Does more charge admixture raise the spin-photon cooperativity of a flopping-mode spin?

QUESTION

I am modelling one electron shared between two dots under the gates of a silicon MOS device. A transverse magnetic-field gradient mixes a little charge character into the upper spin state, with probability p = 0.01, and the spin talks to a microwave resonator through that admixture. I want a larger cooperativity. My plan was to double p, since the spin-photon coupling grows with p. A colleague says this gains nothing, because the spin then also relaxes faster. Who is right? And what happens if I change the gradient, the charge relaxation, the intrinsic spin relaxation or the resonator instead? I would like to be able to predict the sign and rough size before I run any numbers.

ANSWER

Your colleague is right if all spin relaxation comes through the admixed charge. If the spin also has a relaxation rate of its own, you are right about the sign, but the gain has a ceiling. One number settles most of your cases: the share of the spin relaxation that does not come from the charge.

1. The model and its conventions

At zero detuning the electron has a bonding state |−⟩ and an antibonding state |+⟩, separated by the energy Ω. The Zeeman energy is E, with ↑ the upper spin state and Ω > E. One valley state per dot is kept. Let Δ = Ω − E.

The gradient couples |−↑⟩ to |+↓⟩ with matrix element b/2. Its coupling of the ground state |−↓⟩ to |+↑⟩ is left out, so a single charge transition is admixed. In the basis |−↑⟩, |+↓⟩ the Hamiltonian has diagonal elements −Δ/2 and +Δ/2 and off-diagonal elements b/2. Its lower eigenstate is the upper qubit state:

|e⟩ = √(1−p) |−↑⟩ − √p |+↓⟩

p = ½ [1 − Δ/√(Δ² + b²)]

The lower qubit state is |g⟩ = |−↓⟩. The electric dipole operator, scaled to one for the bare charge transition, is D = |+⟩⟨−| + |−⟩⟨+|. It leaves the spin alone, hence

⟨g|D|e⟩ = −√p.

The resonator and the charge bath both act through D. The bath is cold enough that it takes up energy at the resonator frequency but gives none back. There is no pure dephasing.

For the comparison, g_c and γ_c belong to a bare charge transition tuned to the same resonator frequency as the spin. This matters for γ_c: the bath is then sampled at one frequency in both cases, and its spectrum drops out of the comparison.

I use κ for the photon-number decay rate, γ for a population decay rate, and

C = g²/(κγ).

All rates below are quoted after division by 2π, which cancels in C.

2. Why the admixture cancels

The coupling is linear in the dipole matrix element:

g_s = √p g_c.

The relaxation rate, by Fermi's golden rule, is quadratic in it:

γ_s = p γ_c.

The cooperativity contains the square of the first and the first power of the second:

C_s = p g_c²/(κ p γ_c) = g_c²/(κγ_c) = C_c.

The same factor p stands above and below. A spin that is less charge-like couples more weakly and relaxes more slowly, in the proportion that leaves C alone.

The relaxation rate can be checked by another route. Let amplitude leak out of |+↓⟩ by adding −iħγ_c/2 to its energy, with the bath response taken as independent of frequency. To first order in γ_c, the energy of |e⟩ acquires the imaginary part −pħγ_c/2. That is again a population decay at the rate pγ_c.

3. Adding a relaxation rate that is not charge-like

Now let an independent channel add a rate γ₀, which does not depend on p unless I say so. Rates of independent channels add:

C_s = p g_c²/[κ(pγ_c + γ₀)] = C_c/[1 + γ₀/(pγ_c)].

So C_c is a ceiling, and p and γ₀ enter through the ratio γ₀/p alone. Halving γ₀ therefore does the same to C as doubling p.

Define the intrinsic share of the spin relaxation,

s = γ₀/(pγ_c + γ₀).

Differentiating ln C_s gives the response to small relative changes:

∂ln C_s/∂ln p = s
∂ln C_s/∂ln γ₀ = −s
∂ln C_s/∂ln γ_c = −(1 − s)
∂ln C_s/∂ln κ = −1
∂ln C_s/∂ln g_c = 2

For large changes, multiply p by a, γ_c by m, γ₀ by n, κ by w and g_c by u. The cooperativity is then multiplied by

F = u² / { w [ (1 − s) m + s n/a ] },

where s is the share before the change. This line answers every case below.

4. Predictions by reasoning

In each case the spin is kept on resonance. Its splitting is (Ω + E)/2 − ½√(Δ² + b²), so the tunnel coupling and the magnetic field together can set both this splitting and Δ. The dipole element of the bare charge transition is 1 at zero detuning for any Ω, so this retuning leaves g_c and γ_c alone.

Change 1: double p by reducing Δ.
Without intrinsic relaxation, s = 0 and nothing happens to C. With it, C rises. The initial slope on logarithmic axes is s, and s falls as p grows, so the gain is smaller than 2 to the power s. However large p is made within the model, the gain from this knob stays below 1/(1 − s), because the charge-induced part of the relaxation grows along with the coupling.

Change 2: double the gradient at fixed Δ.
For b much smaller than Δ, the admixture goes as b²/(4Δ²), which suggests four times the admixture. The full expression for p is a concave function of b² that starts at zero, so the true factor is below 4. The cooperativity rises more than in change 1, but it is still held below the same ceiling. Four times the admixture does not mean four times the cooperativity.

Change 3: halve p to make the spin live longer.
The lifetime does grow. The cooperativity falls, since the coupling squared is halved while the relaxation rate loses half of its charge part alone. During this change s grows, so the loss is larger than the initial slope suggests: C drops below 2 to the power −s times its old value. It keeps more than half, because F = 1/(1 + s) and s < 1.

Change 4: double the charge relaxation rate γ_c.
This changes the denominator and not the numerator, so the cancellation of section 2 gives no protection. C falls. If all relaxation were charge-like it would halve; the intrinsic part dilutes the effect. The result lies between ½ and 2 to the power −(1 − s), because the charge share 1 − s grows during the change.

Change 5: improve the resonator.
Halving κ doubles C, whatever s is. Raising g_c by √2 through a larger vacuum voltage also doubles C, provided γ_c stays put. Compare this with change 1: doubling p multiplies g_s by √2 as well, but it adds relaxation. The coupling rises equally in the two cases; the cost differs.

Change 6: double p, but find that γ₀ has tripled.
This is the case to watch if the means of raising p brings in relaxation of its own. The ratio γ₀/p decides. It has grown by 3/2, so C falls although the coupling has increased. Break-even is n = a: an intrinsic rate that grows in proportion to p leaves C where it was.

5. The same changes by calculation

For numbers I take a model device with your p = 0.01 and these assumed parameters: g_c = 50 MHz, κ = 2 MHz, γ_c = 10 MHz and γ₀ = 0.05 MHz. The results belong to this model and not to silicon MOS devices as a class.

The starting point:

g_s = √p g_c = 5 MHz
pγ_c = 0.100 MHz
pγ_c + γ₀ = 0.150 MHz
s = 0.333
C_c = 125
C_s = 83.3

So the intrinsic channel costs this spin a factor 0.667 relative to the ceiling.

Change 1, p doubled.
Inverting the expression for p gives Δ/b = (1 − 2p)/[2√(p(1 − p))]. At fixed b, Δ must come down to 0.696 of its old value. The coupling becomes 7.07 MHz and the total relaxation rate 0.250 MHz. With a = 2,

F = 1/[(1 − s) + s/2] = 1.20,

and C_s rises to 100. The bound 2 to the power s is 1.26, and the limit for large a is 1.50. With γ₀ = 0 the same doubling would have left C at 125.

Change 2, gradient doubled.
The starting value of b/Δ is 2√(p(1 − p))/(1 − 2p) = 0.203. Doubling it gives p = 0.0367, which is 3.67 times the old admixture. Using that factor for a,

F = 1.32, C_s = 110.

Going from change 1 to change 2 nearly doubles the admixture once more, yet C moves from 100 to 110. The intrinsic share is now 0.120, so there is less left to gain.

Change 3, p halved.
The lifetime grows by the factor 1.50. The cooperativity changes by

F = 1/(1 + s) = 0.750,

which takes C_s down to 62.5. The initial slope alone would have given the factor 0.794.

Change 4, γ_c doubled.
With m = 2,

F = 1/[2(1 − s) + s] = 0.600, C_s = 50.

The upper bound from the initial slope was 0.630. The ceiling itself has halved to 62.5, and raising p can no longer take C past it.

Change 5, κ halved.
F = 2 and C_s = 167. This exceeds the old ceiling of 125, which no choice of p could do, because C_c itself contains κ. The same value follows from raising g_c by √2.

Change 6, p doubled and γ₀ tripled.
With a = 2 and n = 3,

F = 1/[(1 − s) + (3/2) s] = 0.857, C_s = 71.4.

The coupling is up by √2 and the cooperativity is down.

Without intrinsic relaxation the cooperativity is flat in p, whereas with it the curves climb towards that same level and flatten as they near it. They give C_s against p for γ₀ = 0, 0.05 and 0.15 MHz, with g_c = 50 MHz, κ = 2 MHz and γ_c = 10 MHz held fixed. Change 6 leads from the middle curve at the starting p to a lower point on the bottom curve at twice that p.

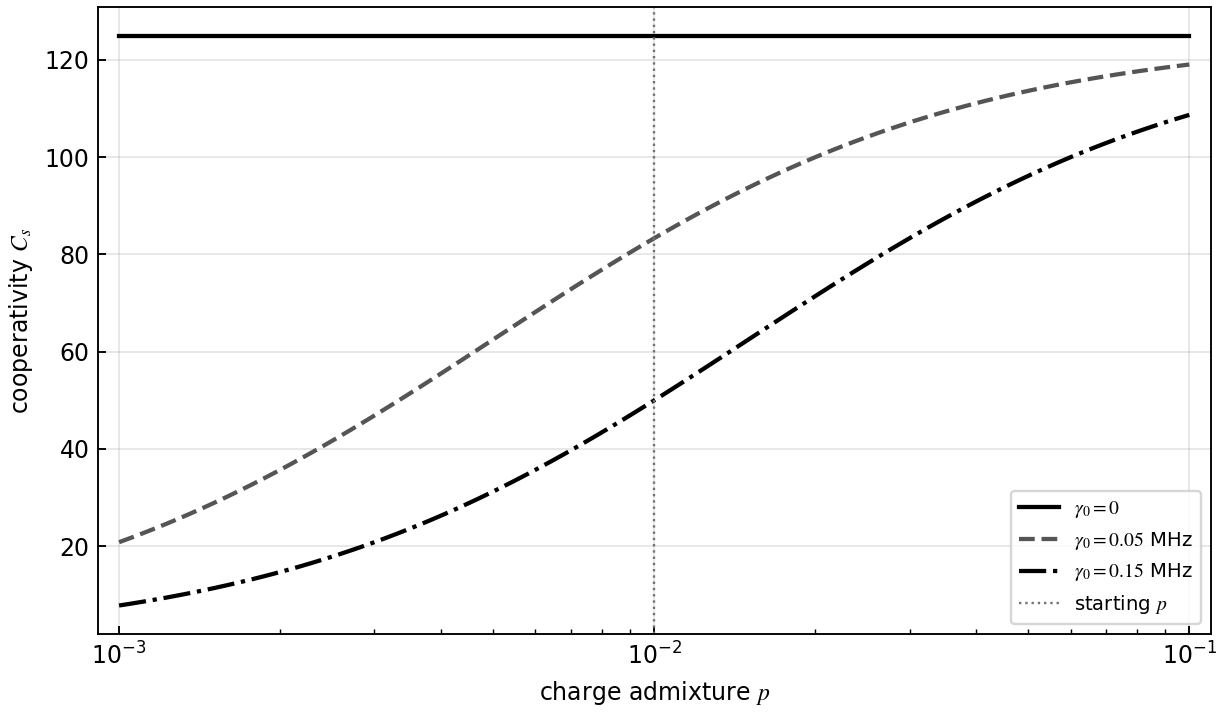

6. How much admixture is enough?

Suppose you want C_s to reach a fraction f of C_c. Solving C_s = f C_c for p gives

p = [f/(1 − f)] γ₀/γ_c.

For f = 0.9 the model needs p = 0.0450. Each further step costs more: as f approaches 1, the required p grows as 1/(1 − f), and the formula leaves the small-admixture regime. The relaxation rate at that point is γ₀/(1 − f), here 0.500 MHz, compared with 0.150 MHz at the start. That is the price in lifetime for getting close to the ceiling.

7. What the resonator sees

To tie C to a signal, drive the resonator weakly on resonance, so that the spin stays close to its ground state. With resonator amplitude α, spin amplitude β and drive A, the steady state obeys

0 = −(κ/2)α − i g_s β + A
0 = −(γ/2)β − i g_s α

where γ = pγ_c + γ₀. The second line gives β = −2i g_s α/γ. Inserting it in the first,

α = (2/κ) A/(1 + 4C_s).

The spin reduces the resonator amplitude by the factor 1/(1 + 4C_s). For the starting point this is 0.00299, and after doubling p it is 0.00249. With γ₀ = 0 it would be 0.00200 both before and after. The resonant steady-state amplitude is then blind to p, although the coupling g_s has changed by √2.

So the order of questions for your device is this. First find s. If s is near 0, leave p alone and work on κ, g_c or γ_c. If s is near 1, raising p or lowering γ₀ pays almost in proportion, until the charge channel takes over the relaxation.